# Do the surfaces hold the density of thermalised atoms at zero?

**Student:** For a Ta-Si film sputtered in Ar, I was given a factor that multiplies the emitted Ta/Si ratio. With $F(u)=(1-e^{-u})/u$ it reads

$$R_0=\frac{F(u_{\rm Ta})}{F(u_{\rm Si})},\qquad u_i=\frac{d}{L_i}.$$

I don't trust the boundary conditions behind it.

**Lecturer:** Then let us find the line where they enter. The target is the plane $x=0$ and the substrate is the plane $x=d$. Both are wide, so nothing is lost sideways. An atom of element $i$ leaves the target and loses its directed motion at a depth $x$ with probability density $e^{-x/L_i}/L_i$. That defines the thermalisation length $L_i$. An atom that reaches $d$ before this happens lands directly, and every atom that touches a surface stays there. The emitted ratio means the ratio of the two fluxes leaving the target, and we hold it fixed.

**Student:** So the direct part is $e^{-u}$. What about the rest?

**Lecturer:** The rest diffuses through gas at rest, with a constant diffusion coefficient. Let $s=x/d$ be the scaled starting point. If the density of thermalised atoms is zero at both planes, the steady density from a source at $s$ falls linearly to zero on each side. The fluxes are proportional to the slopes, so the fraction going to the substrate is $s$. The arrival probability is therefore

$$T_0=e^{-u}+\int_0^1 s\,u\,e^{-us}\,ds .$$

Integration by parts turns the integral into $-e^{-u}+\int_0^1e^{-us}ds=-e^{-u}+F(u)$. The two exponentials cancel, and $T_0=F(u)$.

**Student:** And the limits of the factor?

**Lecturer:** For small $u$, $F=1-u/2+\dots$, so the factor starts as $1+(u_{\rm Si}-u_{\rm Ta})/2$. For large $u$, $F\to1/u$, so it tends to $L_{\rm Ta}/L_{\rm Si}$. Between the limits, use

$$\frac{d\ln F}{d\ln u}=\frac{u}{e^u-1}-1 .$$

The quantity $(e^u-1)/u=\int_0^1e^{us}ds$ grows with $u$, so the right-hand side falls with $u$. Take both $L_i$ inversely proportional to pressure. Raising the pressure-distance product then multiplies both $u_i$ by the same number. Since $u_{\rm Ta}<u_{\rm Si}$, $\ln F(u_{\rm Ta})$ falls more slowly than $\ln F(u_{\rm Si})$, and the factor rises monotonically.

## The objection

**Student:** Here is my complaint. You set the density to zero at the substrate, yet you collect a flux there. Atoms with a finite thermal speed can't deliver a flux from zero density.

**Lecturer:** That is the assumption to drop. Let us calculate the density that the flux requires. At a surface, count velocities towards it as positive, and split the velocity distribution into a part even in the normal velocity and a part odd in it. The even part sends equal fluxes $E$ towards and away from the surface. The odd part carries the whole net flux $J$, half of it in each half of velocity space. Hence

$$J_{\rm towards}=E+\frac J2,\qquad J_{\rm away}=E-\frac J2 .$$

**Student:** Every atom that touches the surface stays, so $J_{\rm away}=0$ and $E=J/2$.

**Lecturer:** Yes. Now I need a premise about the even part: take it as Maxwellian at the gas temperature, with the local density $n$. Its one-sided flux is $E=n\bar v/4$, where $\bar v$ is the mean thermal speed. So

$$J=\frac{n\bar v}{2}.$$

Zero density would give zero flux, which is your objection in one line.

**Student:** How does this change the diffusion problem?

**Lecturer:** Fick's law gives $J=D\,|dn/dx|$ at the surface. Equate the two expressions:

$$\frac{n}{|dn/dx|}=\frac{2D}{\bar v}\equiv z .$$

The linear density profile, continued beyond the surface, reaches zero a distance $z$ behind it. If we define a transport free path by $D=\lambda\bar v/3$, then

$$z=\frac{2\lambda}{3}.$$

The old boundary condition is the limit $\lambda/d\to0$.

## The corrected arrival probability

**Student:** But both surfaces are treated alike. The target becomes less greedy and so does the substrate. Shouldn't the effects cancel?

**Lecturer:** Test it on one source. For an atom thermalised at $x$, the profile falls to zero over a distance $x+z$ on the target side and $d-x+z$ on the substrate side. Both slopes start from the same density at the source, so the fluxes are inversely proportional to these distances. The fraction that reaches the substrate is

$$h=\frac{x+z}{d+2z}.$$

With $\zeta=z/d$ this can be rearranged as

$$h=\frac{s+\zeta}{1+2\zeta}=s+\frac{\zeta}{1+2\zeta}\,(1-2s).$$

**Student:** At $s=1/2$ the correction is zero. So there is the cancellation.

**Lecturer:** At the midplane, yes. An atom thermalised nearer the target gains, and one thermalised nearer the substrate loses. The starting points follow $e^{-us}$, which puts more atoms in the target half. Pair the points $s$ and $1-s$: the gain at the first has the greater weight. The sum is positive for every $u>0$.

**Student:** Then I can average it. The direct part stays $e^{-u}$, and the extra part needs

$$\int_0^1(1-2s)\,u\,e^{-us}\,ds=(1-e^{-u})-2\,(F-e^{-u})=1+e^{-u}-2F .$$

**Lecturer:** Good. Divide by $F$, and use $(1+e^{-u})/(1-e^{-u})=\coth(u/2)$:

$$K(u)\equiv\frac{1+e^{-u}-2F}{F}=u\coth\frac u2-2 .$$

The arrival probability is now

$$T=F(u)\left[1+\frac{\zeta}{1+2\zeta}\,K(u)\right].$$

To first order in $\zeta$ the bracket is $1+\zeta K(u)$.

**Student:** And the film ratio takes the quotient of two such expressions.

**Lecturer:** It does, with a separate $\zeta_i$ for each element, because the two elements may have different free paths. To first order,

$$R=R_0\,(1+\delta),\qquad \delta=\zeta_{\rm Ta}K(u_{\rm Ta})-\zeta_{\rm Si}K(u_{\rm Si}),\qquad \zeta_i=\frac{2\lambda_i}{3d}.$$

This is the first correction to the composition shift. It is a difference, so its sign depends on both elements.

## The numbers for Ta-Si in Ar

**Student:** Let me see whether it matters. We have $L_{\rm Ta}=$ 150 mm, $L_{\rm Si}=$ 50 mm and $d=$ 80 mm. What do I use for the free paths?

**Lecturer:** The thermalisation lengths don't fix them. For this model I assume transport free paths of 20 mm for Ta and 10 mm for Si, at the same pressure as the given lengths. The results below belong to the model with these values.

| quantity | Ta | Si |
|---|---:|---:|
| $u=d/L$ | 0.533 | 1.60 |
| $F(u)$, zero density at the surfaces | 0.775 | 0.499 |
| $z$ (mm) | 13.3 | 6.67 |
| $\zeta=z/d$ | 0.167 | 0.0833 |
| $K(u)$ | 0.0472 | 0.410 |
| first correction $\zeta K$ (%) | 0.786 | 3.41 |
| $T$ with the full bracket | 0.780 | 0.513 |

**Student:** Ta has the larger $\zeta$, but Si gets the larger correction. Why?

**Lecturer:** Look at $K$. A larger fraction of the Si atoms thermalises inside the gap, and their starting points lean more towards the target. For small $u$ the two effects multiply: one factor of $u$ comes from the fraction thermalised, the other from the lean. The expansion of the hyperbolic function gives $K=u^2/6+\dots$. In this setting the ratio of the two $K$ values outweighs the ratio of the two free paths.

**Student:** So the Ta enrichment is reduced.

**Lecturer:** Yes. The original factor is $R_0=$ 1.554. The first correction lowers it by 2.63 %, to 1.513.

**Student:** But $\zeta_{\rm Ta}$ is 0.167. Why should I stop at first order?

**Lecturer:** You needn't, because the full bracket is known. Each $\zeta$ is replaced by $\zeta/(1+2\zeta)$. The quotient of the two values of $T$ is then 1.519, which is 2.27 % below $R_0$. The first-order formula overstates the reduction here, and the difference between the two percentages shows by how much.

**Student:** Put it in terms of film composition.

**Lecturer:** Assume an emitted Ta/Si ratio of 0.5. The emitted flux then contains 33.3 atomic percent Ta. The factor $R_0$ gives a film with 43.7 atomic percent, and the full bracket gives 43.2 atomic percent. The boundary correction removes 0.56 percentage points from an enrichment of 10.4 percentage points.

## Does the sign depend on the guess?

**Student:** You assumed both free paths. I could choose others and get the opposite sign.

**Lecturer:** You could, and the formula says which ones. At first order, $\delta$ is negative when

$$\frac{\lambda_{\rm Ta}}{\lambda_{\rm Si}}<\frac{K(u_{\rm Si})}{K(u_{\rm Ta})}.$$

For the given lengths and gap, the right-hand side is 8.68. The assumed free paths have the ratio 2, below this threshold. To reverse the sign, you would have to exceed it.

**Student:** And if I keep the ratio but double both free paths?

**Lecturer:** Then both $\zeta_i$ double, and so does the first correction $\delta$. The threshold stays where it is, because it depends on $u_{\rm Ta}$ and $u_{\rm Si}$ and contains no free path. The ratio compared with it is unchanged too, so the sign of $\delta$ stays the same.

## Why high pressure does not remove it

**Student:** I have a remedy. Raise the pressure. The free path shrinks, $\zeta$ goes to zero, and the old boundary condition becomes right.

**Lecturer:** The first two steps hold, but the conclusion about the composition doesn't follow. What else shrinks with the free path?

**Student:** The thermalisation length. So the atoms stop closer to the target.

**Lecturer:** And a small absolute error in the arrival probability is then compared with a small arrival probability. Let both $z$ and $L$ be inversely proportional to pressure, so that $b=z/L$ is fixed. With $\zeta=b/u$, the correction in the full bracket becomes

$$\frac{\zeta}{1+2\zeta}\,K(u)=\frac{b}{u+2b}\,K(u).$$

At large $u$, $\coth(u/2)\to1$ and $K$ approaches $u-2$. The correction tends to $b$, not to zero. Since $F\to1/u$,

$$T\to\frac{1+b}{u}=\frac{L+z}{d}.$$

**Student:** So the zero-density result replaces $L+z$ by $L$.

**Lecturer:** Exactly there. The upper end of the composition factor changes from $L_{\rm Ta}/L_{\rm Si}$ to

$$R_\infty=\frac{L_{\rm Ta}+z_{\rm Ta}}{L_{\rm Si}+z_{\rm Si}} .$$

With the assumed free paths this is 2.882 instead of 3.000, a reduction of 3.92 %. That is a larger relative reduction than the 2.27 % at the given pressure and distance. The old limit survives if $z_{\rm Ta}/L_{\rm Ta}=z_{\rm Si}/L_{\rm Si}$, because then both arrival probabilities carry the same factor $1+b$.

**Student:** What about the other end, at small $u$? Is the initial slope wrong too?

**Lecturer:** Take the formula for $T$. The factor $\zeta/(1+2\zeta)$ is less than $1/2$ for every positive $\zeta$, and $K$ starts as $u^2/6$. The correction therefore starts no lower than second order in $u$, even if $\zeta$ changes with pressure. The expansion

$$T=1-\frac u2+\dots$$

keeps its first-order term. The composition factor still starts as $1+(u_{\rm Si}-u_{\rm Ta})/2$.

The two curves leave 1 together at small $d$, then separate and level off at different upper limits. They show the composition factor against $d$ with zero density at the surfaces and with the full bracket, for fixed $L_{\rm Ta}=$ 150 mm, $L_{\rm Si}=$ 50 mm, $\lambda_{\rm Ta}=$ 20 mm and $\lambda_{\rm Si}=$ 10 mm. Since only the ratios of these lengths to $d$ enter, raising the pressure at fixed $d$ moves the factor along the same curves.

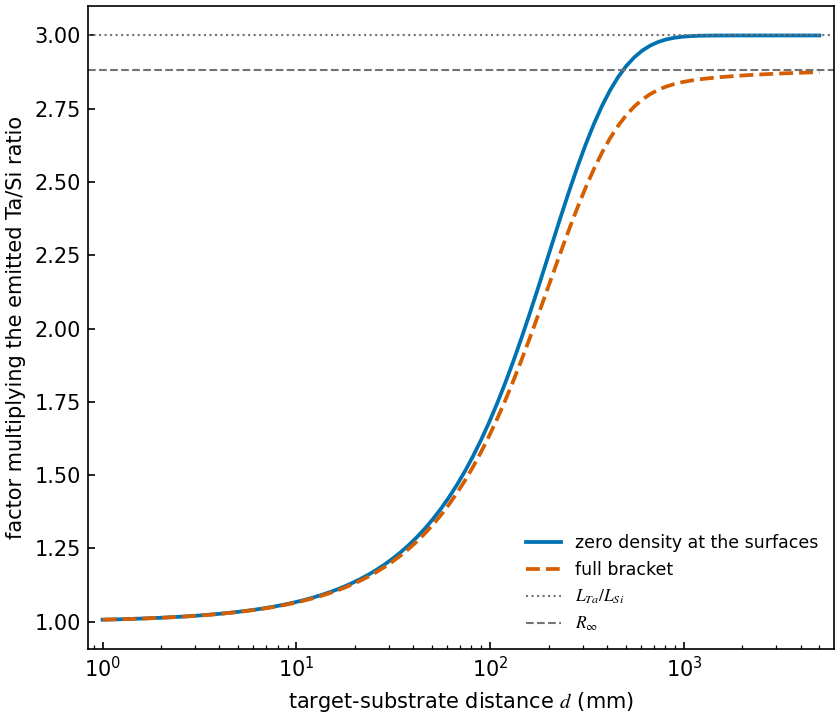

**Student:** Then my objection leaves the start alone and moves the upper end.

**Lecturer:** Yes, under the premises we used: wide parallel planes, exponential thermalisation depths, diffusion in gas at rest, capture at first contact, and a Maxwellian even part at the surfaces. Between the two ends, the first correction is

$$\delta=\frac{2}{3d}\left[\lambda_{\rm Ta}\left(u_{\rm Ta}\coth\frac{u_{\rm Ta}}2-2\right)-\lambda_{\rm Si}\left(u_{\rm Si}\coth\frac{u_{\rm Si}}2-2\right)\right].$$

For the Ta-Si model at $d=$ 80 mm, it equals −2.63 %.